In a spiral magnet whose period does not fit the lattice, muons stopped at equivalent sites feel different static fields. From cell to cell the moments turn as $(\cos\varphi,\sin\varphi)$ in the $xy$ plane, and every phase $\varphi$ is equally common. The modulated field at the muon traces an ellipse, which can be built from two circles:

$$
\mathbf b_{\rm mod}=C(\cos\varphi,\sin\varphi)+A(\cos\varphi,-\sin\varphi).
$$

The first circle turns with the moments, the second against them. Dipole fields feed both, because they depend on direction. The contact field, from spin density overlapping the muon, is taken as collinear with the neighbouring moments, so it feeds only $C$. The figure shows what follows when the contact density $\eta$ is varied in a model body-centred tetragonal magnet, with dipole fields summed over rigid, classical point moments.

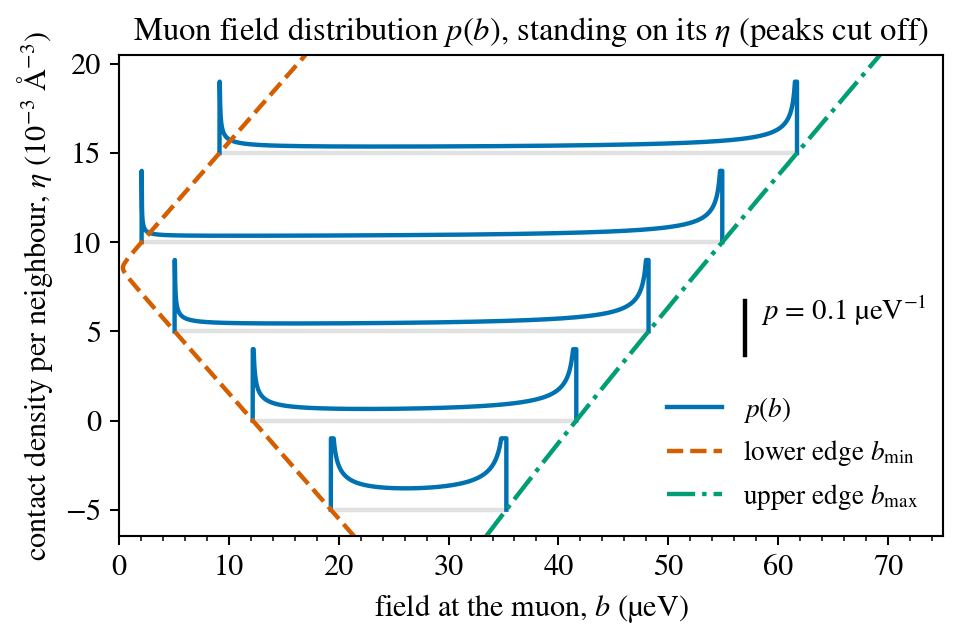

Each grey baseline spans the field magnitudes that occur at one $\eta$. The semi-axes of the ellipse are $|C|+|A|$ and $\big||C|-|A|\big|$, so the width of the distribution is close to twice the *smaller* of $|C|$ and $|A|$. (Only close, because a small uniform field along $z$ adds in quadrature to both edges.)

Compare the baselines from the bottom upwards. From $\eta=-5$ to $0$, in the units of the axis, the width grows from about 16 to 29.5 µeV, or 2.7 µeV per unit of $\eta$. Here $C$ is the smaller radius, and it therefore grows by half that rate, 1.35 µeV per unit. Now compare the top two baselines. Their lengths are nearly equal: $C$ has overtaken $A$, and the width is held at $2A$, which contact density cannot change. More contact field now moves the whole distribution to higher fields with hardly any further broadening.

The changeover is the corner of the orange line. There $C=A$, the ellipse is flattened almost to a line, and some muons feel almost no field. You can predict its height: take $A$ as half the top baseline, $C$ as half the baseline at $\eta=0$, and let $C$ grow at the rate just found. The corner also marks a reversal of handedness. Below it, the field turns from cell to cell against the moments; above it, with them. A distribution of magnitudes carries no direct record of handedness, yet its edges reveal it once the dipole sum has supplied $A$: below the corner the *sum* of the two edges is close to $2A$, above it their *difference* is.

**A new case: negative contact density.** In iron, cobalt and nickel the contact field at the muon opposes the magnetization, so negative $\eta$ deserves attention. Continue the two edges below the frame. At $\eta=-5$ the remaining width of 16 µeV, closing at 2.7 µeV per unit, vanishes after about six more units, near $\eta=-11$. There the contact field cancels the dipolar part of $C$, and only the counter-turning circle is left. Its radius is half the length of the top baseline. Combined in quadrature with the uniform field, which at this $\eta$ is about 9 µeV, it gives

$$
b=\sqrt{A^2+(9\ \text{µeV})^2}\approx 28\ \text{µeV}
$$

for every muon. The field still points in a different direction in each cell, but its magnitude no longer varies. An incommensurate spiral would then produce a single precession frequency, with no dephasing from a spread of static fields. A single frequency alone is thus no proof that the magnetic period fits the lattice.

**Problem.** Halve the spiral moment, keeping its period, the uniform moment and the sample shape. At which $\eta$ does the distribution now close to a single field, and at what field?

*Answer.* Both the dipolar and the contact parts of $C$ are halved, so they still cancel near $\eta=-11$. The radius $A$ is halved too, but the uniform 9 µeV is not. The single field lies near 16 µeV, somewhat more than half its former value.